In Förster transfer, a measured efficiency gives a donor–acceptor distance only if the orientation factor $\kappa^2$ is known. The usual choice is its isotropic mean, $2/3$, which yields an apparent distance. The figure shows, for point dipoles with independent random orientations, how often the ratio $f$ of true to apparent distance falls below a given value.

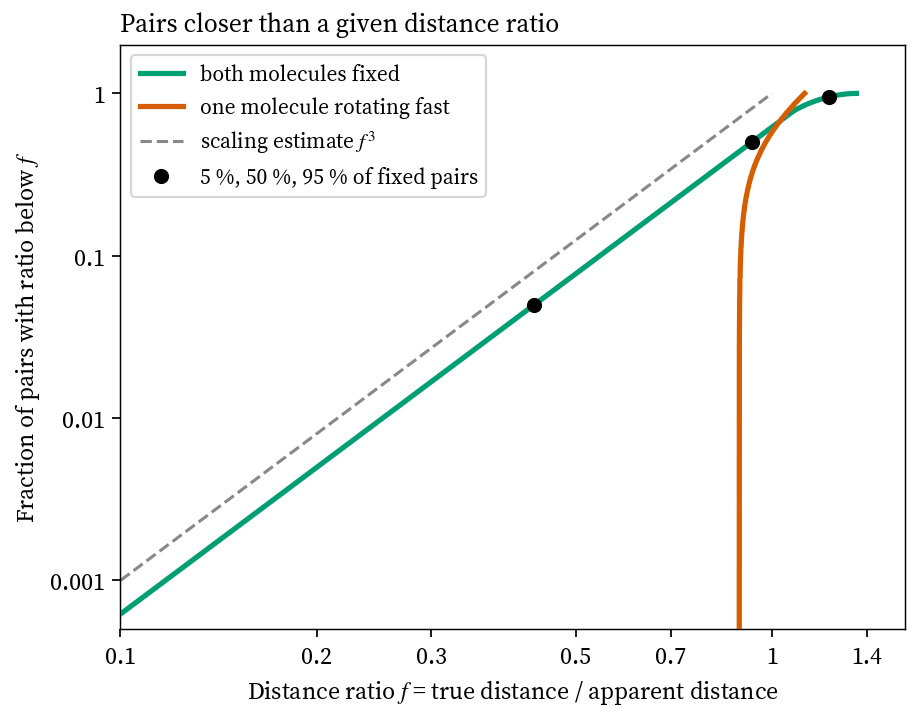

**Examiner:** Start at the lowest black dot, on the teal line. Five percent of fixed pairs lie below that ratio. What fraction lies below half of it?

**Student:** The transfer rate goes as $\kappa^2/R^6$, so I expect a sixth power. Halving $f$ divides the fraction by 64, which gives 0.0008.

**Examiner:** Find half the dot's ratio on the horizontal axis and go up to the teal line.

**Student:** I land well above the 0.001 mark, at about 0.006. That is a factor of eight, so the power is three. The line also runs parallel to the dashed one.

**Examiner:** Where did the other three powers go?

**Student:** Into the statistics of $\kappa^2$. The coupling amplitude is $V\propto\kappa/R^3$, and $\kappa$ can have either sign. It passes through zero with a finite probability density, so the chance of a small $|\kappa|$ is proportional to $|\kappa|$ itself. At a given efficiency $|\kappa|\propto f^3$, hence the cube. My sixth power would need $\kappa^2$ to have a finite density at zero, but squaring crowds the small values together.

**Examiner:** Would you trust the point you just read for a real pair?

**Student:** Not if the apparent distance were 4 nm. The true one would be under 1 nm, comparable to the molecules themselves, and point dipoles fail there.

**Examiner:** Now let one molecule rotate fast compared with the donor's lifetime. Where is the cubic law on the orange curve?

**Student:** Gone. The curve drops vertically. The donor now feels $\kappa^2$ averaged over the partner's directions, and an average of squares can't cancel to zero.

**Examiner:** How small does that average get?

**Student:** The drop is at a ratio just under 0.9. Its sixth power is about one half, so the smallest average is half of $2/3$, or $1/3$.

**Examiner:** A new case. The acceptor transition is quadrupolar, so the amplitude falls as $1/R^4$. Both molecules are fixed at random orientations, and the apparent distance again uses the mean squared orientation factor. What slope would you draw at small $f$?

**Student:** First I ask whether the amplitude still changes sign. It does, and again with a finite density at zero. So the exponent is that of the amplitude, not of the rate: slope four. Halving $f$ makes such pairs sixteen times rarer.

**Examiner:** And if the quadrupolar acceptor then rotates fast?

**Student:** Then I look for the smallest averaged square. A quadrupole responds to the gradient of the donor dipole's field, and that gradient vanishes in no direction. So the average stays above zero, and I would draw another vertical drop.